\textbf{Student:} Rutherford scattering scales as $1/E^2$. Surely the transport mean free path $\lambda_{\rm tr}$ scales as $E^2$?

\textbf{Lecturer:} Screening changes that. Take nonrelativistic electrons, independent elastic scatterers of density $n$, and Gaussian units:
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{K}{(1-\cos\theta+2\eta)^2},\qquad K=\frac{Z^2e^4}{4E^2}.
\end{equation}
Since $e^2/E$ is a length, $K$ is an area. With $\eta$ dimensionless, $1/(nK\lambda_{\rm tr})$ can depend on $\eta$ alone. Weighting by $1-\cos\theta=u$ gives
\begin{equation}
\frac{1}{n\lambda_{\rm tr}}=2\pi K\int_0^2\frac{u\,du}{(u+2\eta)^2}=2\pi K L,\qquad
L=\ln\frac{1+\eta}{\eta}-\frac{1}{1+\eta}.
\end{equation}

\textbf{Student:} And where does $\eta$ hide its energy?

\textbf{Lecturer:} In the first Born approximation for the potential energy $-Ze^2e^{-r/a}/r$, the squared amplitude is
\begin{equation}
\frac{(2mZe^2/\hbar^2)^2}{(2k^2u+a^{-2})^2},\qquad k^2=\frac{2mE}{\hbar^2}.
\end{equation}
Dividing numerator and denominator by $4k^4$ gives
\begin{equation}
\eta=\frac{1}{4k^2a^2}=\frac{E_s}{E},\qquad E_s=\frac{\hbar^2}{8ma^2}.
\end{equation}

\textbf{Student:} Then show me the limits.

\textbf{Lecturer:} Expand the logarithm and the fraction:
\begin{equation}
L=\begin{cases}\ln(1/\eta)-1+2\eta+\dots,&\eta\ll1,\\[2pt]
\dfrac{1}{2\eta^2}-\dfrac{2}{3\eta^3}+\dots,&\eta\gg1.\end{cases}
\end{equation}
At high energy $\lambda_{\rm tr}\propto E^2/[\ln(E/E_s)-1]$. At low energy the formula levels off:
\begin{equation}
\lambda_{\rm tr}\simeq\frac{4E_s^2}{\pi nZ^2e^4}\left(1+\frac{4E}{3E_s}\right).
\end{equation}
At fixed $E$, the cross-section $1/(n\lambda_{\rm tr})$ grows as $a^4$ for small $a$ and logarithmically for large $a$. At fixed $E$ and $a$, $\lambda_{\rm tr}\propto n^{-1}Z^{-2}$, with no crossover.

\textbf{Student:} ``Small'' and ``large'' are vague. Where is the border?

\textbf{Lecturer:} Choose a criterion. The total cross-section is $\pi K/[\eta(1+\eta)]$, so
\begin{equation}
g=\langle1-\cos\theta\rangle=2\eta(1+\eta)L .
\end{equation}
It rises from 0 to 1, because increasing $\eta$ shifts the weight $(u+2\eta)^{-2}$ towards larger $u$. The angular crossover $g=1/2$ lies at $\eta=$ 0.243. For energy scaling, use $L'=-1/[\eta(1+\eta)^2]$:
\begin{equation}
s=\frac{d\ln\lambda_{\rm tr}}{d\ln E}=2-\frac{1}{(1+\eta)^2L}.
\end{equation}
The product $(1+\eta)^2L$ has derivative $(g-1)/\eta<0$, so $s=1$ occurs once, at $\eta=$ 0.462.

\textbf{Student:} Numbers for 50 keV in silicon, please.

\textbf{Lecturer:} For a model target with $Z=$ 14, assumed $n=$ 5 × 10²² cm$^{-3}$ and assumed $a=$ 0.02 nm, at 50 keV:

\begin{tabular}{ll}
$E_s$ & 23.8 eV\\
$\eta$ & 4.76 × 10⁻⁴\\
elastic mean free path & 74.6 nm\\
$\lambda_{\rm tr}$ & 11.8 $\mu$m\\
$s$ & 1.85\\
energy where $g=1/2$ & 98.0 eV\\
energy where $s=1$ & 51.5 eV\\
$a$ where $g=1/2$, at 50 keV & 8.85 × 10⁻⁴ nm
\end{tabular}

The beam lies above both energy crossovers. Dropping the $2\eta$ correction raises $\lambda_{\rm tr}$ by a fraction 1.4 × 10⁻⁴.

How does the screened formula depart from your $E^2$ law as the energy falls? The plot shows $\lambda_{\rm tr}$ against $E$ for the same $Z$, $n$ and $a$, together with an $E^2$ law matched to it at 50 keV. Towards lower energy the formula rises ever further above the straight line, and below the energy where $s=1$ it levels off towards its low-energy limit.

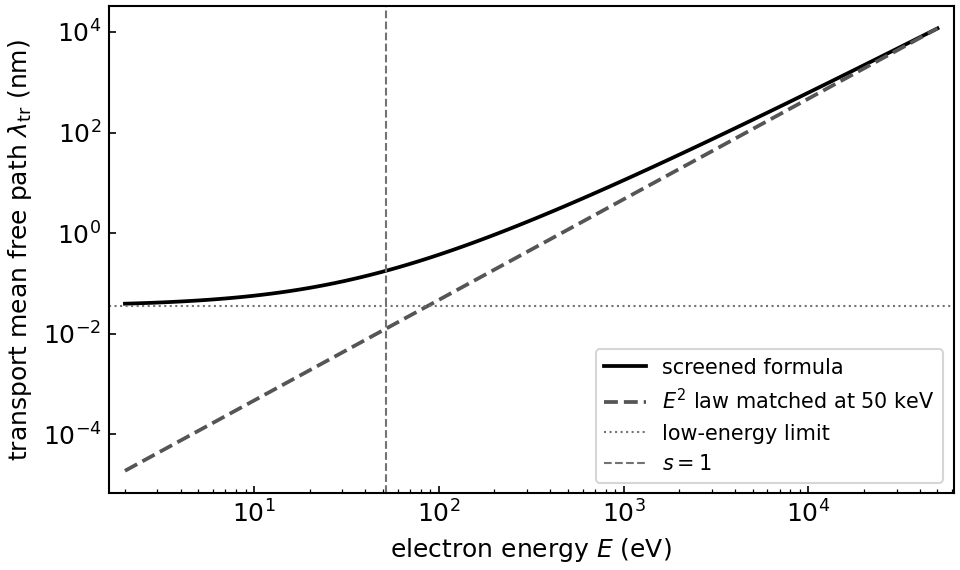

\textbf{Student:} So I can trust the low-energy plateau too?

\textbf{Lecturer:} No. As $k\to0$, the first-order correction to the wave at the nucleus, relative to the incident wave, is
\begin{equation}
\frac{2mZe^2}{\hbar^2}\int_0^\infty e^{-r/a}\,dr=\frac{2Za}{a_0},\qquad a_0=\frac{\hbar^2}{me^2}.
\end{equation}
Here it equals 10.6, whereas the Born expansion needs it small. The plateau is a limit of the formula, not a prediction for this target.